# Minimum heating rate that preserves liquid indium on gold

## Problem

An indium layer on gold is heated at a constant rate $\beta$ from $T_0$ to its melting temperature $T_m$. During the ramp the solid metals react and use up indium. A transient liquid can form if unreacted indium remains at $T_m$.

Use the following model.

- One planar layer of the compound AuIn₂, of thickness $x$, separates the metals. The metals do not dissolve in each other.
- The temperature is uniform, $T(t)=T_0+\beta t$ with $\beta>0$.
- Molar volumes, $k_0$ and $Q$ are independent of temperature.
- While both metals remain, the compound grows according to

$$\frac{d(x^2)}{dt}=k(T),\qquad k(T)=k_0\,e^{-Q/RT}. \tag{1}$$

In this convention $dx/dt=k/2x$. The activation energy $Q$ is per mole, $R$ is the gas constant, and $T$ is absolute temperature.

All material parameters are assumed, so the numerical results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Indium thickness before any reaction, $h$ | 2 µm | given |
| Gold thickness before any reaction, $h_{\rm Au}$ | 1 µm | given |
| Compound already formed at the start of the ramp, $x_0$ | 0.5 µm | given |
| Starting temperature, $T_0$ | 25 °C = 298.15 K | given |
| Melting temperature, $T_m$ | 157 °C = 430.15 K | assumed |
| Prefactor, $k_0$ | 10⁻⁶ m²/s | assumed |
| Activation energy, $Q$ | 60 kJ/mol | assumed |
| Molar volume of In, $V_{\rm In}$ | 16 cm³/mol | assumed |
| Molar volume of Au, $V_{\rm Au}$ | 10 cm³/mol | assumed |
| Volume per mole of AuIn₂ formula units, $V_{\rm IMC}$ | 40 cm³/mol | assumed |

**(a)** Find the compound thickness $x_c$ at which the indium is exhausted.

**(b)** Derive the minimum heating rate and its limit for $Q\gg RT_m$. Evaluate both.

**(c)** Find the outcome of ramps at $\beta_1$ = 0.1 K/s and $\beta_2$ = 0.5 K/s.

**(d)** Find the rate that leaves half of the deposited indium to melt.

**(e)** How long may the stack wait at $T_0$ before the ramp at $\beta_2$ ceases to give liquid?

## Solution

### (a) Indium balance

Per unit area, a compound layer of thickness $x$ holds $x/V_{\rm IMC}$ moles of AuIn₂, hence $2x/V_{\rm IMC}$ moles of In. The unreacted indium, measured as solid, has thickness

$$h_{\rm free}=h-\frac{2V_{\rm In}}{V_{\rm IMC}}\,x=h\left(1-\frac{x}{x_c}\right),\qquad x_c=\frac{V_{\rm IMC}}{2V_{\rm In}}\,h. \tag{2}$$

With the data,

$x_c$ = (40 cm³/mol)(2 µm)/(2 × 16 cm³/mol) = **2.50 µm**.

The gold consumed at that point is $hV_{\rm Au}/2V_{\rm In}$ = 0.625 µm. This is less than $h_{\rm Au}$, so indium runs out first and (1) holds up to $x=x_c$.

### (b) Minimum heating rate

**Growth on the ramp.** Put $dt=dT/\beta$ in (1) and integrate:

$$x^2(T)=x_0^2+\frac{P(T)-P(T_0)}{\beta},\qquad P(T)=\int_0^T k(T')\,dT'. \tag{3}$$

Define $J=P(T_m)-P(T_0)$, which is independent of $\beta$ and has the unit m² K/s. Indium remains at $T_m$ if $x_0^2+J/\beta<x_c^2$. For $x_0<x_c$ this gives

$$\beta>\beta_{\min}=\frac{J}{x_c^2-x_0^2}. \tag{4}$$

At $\beta=\beta_{\min}$ the last indium is consumed just as $T_m$ is reached.

**Temperature integral.** Let $u=Q/RT$ and substitute $T'=T/(1+w/u)$. Then

$$\frac{Q}{RT'}=u+w,\qquad dT'=-\frac{RT^2}{Q}\,\frac{dw}{(1+w/u)^2},$$

and $w$ runs from $\infty$ to 0 as $T'$ runs from 0 to $T$. Therefore

$$P(T)=k(T)\,\frac{RT^2}{Q}\,g(u),\qquad g(u)=\int_0^\infty\frac{e^{-w}\,dw}{(1+w/u)^2}. \tag{5}$$

The further substitution $s=1+w/u$ gives $g(u)=u\,e^{u}E_2(u)$, with the exponential integral $E_2(u)=\int_1^\infty e^{-us}s^{-2}\,ds$. Equivalently, $P(T)=k_0TE_2(Q/RT)$.

**Bounds on $g$.** The integrand in (5) is positive and, for $w>0$, below $e^{-w}$, so $0<g<1$. For $z>0$,

$$\frac{1}{(1+z)^2}=1-2z+\frac{z^2(3+2z)}{(1+z)^2}=1-2z+3z^2-\frac{z^3(4+3z)}{(1+z)^2},$$

and both fractions on the right are positive. Set $z=w/u$ and use $\int_0^\infty w^ne^{-w}dw=n!$:

$$1-\frac{2}{u}<g(u)<1-\frac{2}{u}+\frac{6}{u^2}. \tag{6}$$

**Threshold.** Write $u_m=Q/RT_m$, $u_0=Q/RT_0$ and $\Theta=RT_m^2/Q$. Since $d\ln k/dT=Q/RT^2$, the temperature interval $\Theta$ is the inverse logarithmic slope of $k$ at $T_m$. From (5),

$$J=k(T_m)\,\Theta\,G,\qquad G=g(u_m)-r\,g(u_0),\qquad r=\left(\frac{T_0}{T_m}\right)^2e^{-(u_0-u_m)}. \tag{7}$$

Insert this in (4):

$$\boxed{\;\beta_{\min}=\beta_*\,\frac{G}{1-x_0^2/x_c^2},\qquad \beta_*=\frac{k(T_m)\,RT_m^2}{Q\,x_c^2}\;} \tag{8}$$

By (6) and $0<g<1$, the factor $G$ lies between $1-2/u_m-r$ and 1. Hence $\beta_{\min}\approx\beta_*$ under three conditions:

- $Q\gg RT_m$, so that $g(u_m)\to1$;
- $r\ll1$, a start cold enough that the lower limit drops out;
- $x_0^2\ll x_c^2$, a thin initial compound layer.

For $x_0=0$, $\beta_*$ exceeds $\beta_{\min}$ and is a sufficient rate. In that case (2) and (8) also give $\beta_{\min}\propto h^{-2}$ as long as gold is in excess, that is, for $h<2V_{\rm In}h_{\rm Au}/V_{\rm Au}$ = 3.20 µm. Within this range, halving the indium thickness quadruples the required rate.

**Numbers.** With $R$ = 8.314 J/(mol K):

$u_m$ = (60000 J/mol)/[(8.314 J/(mol K))(430.15 K)] = 16.78

$k(T_m)=k_0e^{-u_m}$ = 5.18 × 10⁻¹⁴ m²/s = 0.0518 µm²/s

$\Theta=T_m/u_m$ = (430.15 K)/16.78 = 25.6 K

$\beta_*$ = (0.0518 µm²/s)(25.6 K)/(6.25 µm²) = **0.212 K/s**, or 12.7 K/min.

For the full result, $g(u_m)$ = 0.898, between the bounds 0.881 and 0.902 of (6). At the start of the ramp $u_0$ = 24.20, $g(u_0)$ = 0.926 and $r$ = 2.86 × 10⁻⁴. Thus $G$ = 0.898, and

$J$ = (0.0518 µm²/s)(25.6 K)(0.898) = 1.19 µm² K/s

$\beta_{\min}$ = (1.19 µm² K/s)/(6 µm²) = **0.199 K/s**, or 11.9 K/min.

The limit $\beta_*$ is higher by 6.9 %. The factor $G$ lowers the threshold, and the initial layer raises it by the smaller relative amount contained in $1/(1-x_0^2/x_c^2)$ = 1.04.

### (c) The two ramps

**Slow ramp.** Here $\beta_1<\beta_{\min}$, so the indium is exhausted at a temperature $T_d<T_m$. Set $x=x_c$ in (3):

$$k_0T_d\,E_2\!\left(\frac{Q}{RT_d}\right)=P(T_0)+\beta_1\,(x_c^2-x_0^2).$$

The left side is $P(T_d)$, which increases with $T_d$, so the root is unique. Numerical solution gives $T_d$ = 414.9 K, or **141.7 °C**. The indium is gone 15.3 K below its melting temperature, and no liquid indium forms.

**Fast ramp.** Here $\beta_2>\beta_{\min}$. From (3),

$x^2(T_m)$ = 0.250 µm² + (1.19 µm² K/s)/(0.5 K/s) = 2.63 µm².

Thus $x(T_m)$ = 1.62 µm, and (2) gives $h_{\rm free}$ = **0.702 µm**. Of the deposited indium, 35 % is left to melt.

### (d) A prescribed liquid fraction

To keep a fraction $f=h_{\rm free}/h$, equation (2) requires $x(T_m)=(1-f)x_c$. Then (3) gives

$$\beta_f=\frac{J}{(1-f)^2x_c^2-x_0^2},\qquad 0\le f<1-\frac{x_0}{x_c}. \tag{9}$$

The upper limit on $f$, here 0.80, is the fraction still unreacted when the ramp starts. For $f=1/2$,

$\beta_f$ = (1.19 µm² K/s)/(1.31 µm²) = **0.908 K/s**,

which is 4.57 times $\beta_{\min}$.

The plot below shows the fraction $f$ left to melt against the heating rate for $h$ = 2 µm and, with $x_0$ = 0.5 µm and all other data unchanged, for $h$ = 1 µm and 3 µm. Each curve is zero up to its threshold $\beta_{\min}$, rises steeply beyond it, and then approaches the limit $1-x_0/x_c$ only slowly. Thinner indium needs a faster ramp: the threshold moves from 0.086 K/s for the thickest layer to 0.91 K/s for the thinnest.

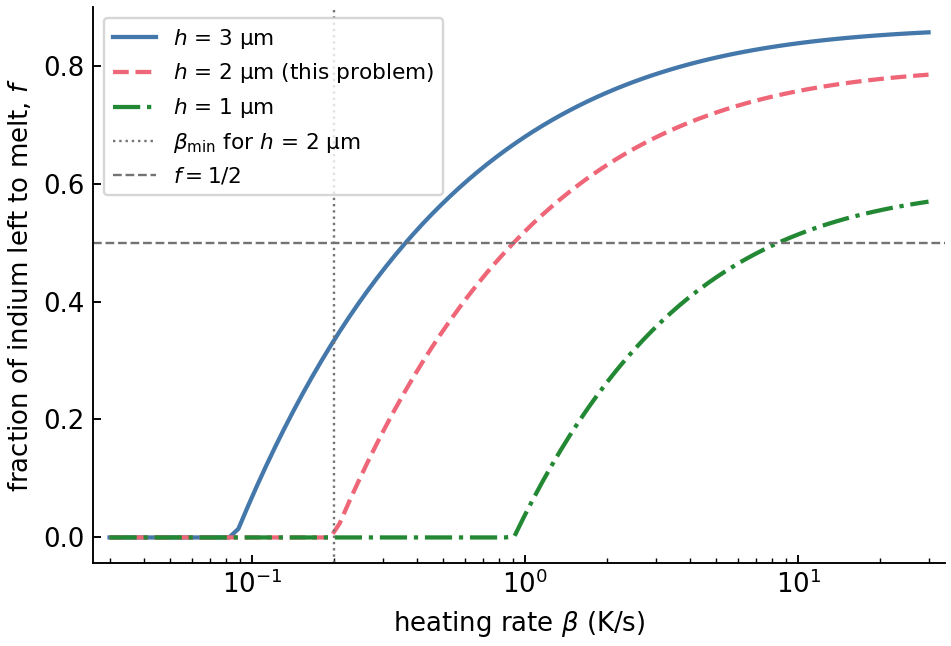

### (e) Waiting before the ramp

By (1), a wait of duration $t_w$ at $T_0$ replaces $x_0^2$ by $x_0^2+k(T_0)\,t_w$. Indium survives the subsequent ramp at $\beta_2$ if

$$t_w<t_{\max}=\frac{x_c^2-x_0^2-J/\beta_2}{k(T_0)}. \tag{10}$$

With $k(T_0)=k_0e^{-u_0}$ = 3.08 × 10⁻⁵ µm²/s,

$t_{\max}$ = (3.62 µm²)/(3.08 × 10⁻⁵ µm²/s) = 1.17 × 10⁵ s = **32.6 h**.

After this wait the threshold (4) has risen to $\beta_2$.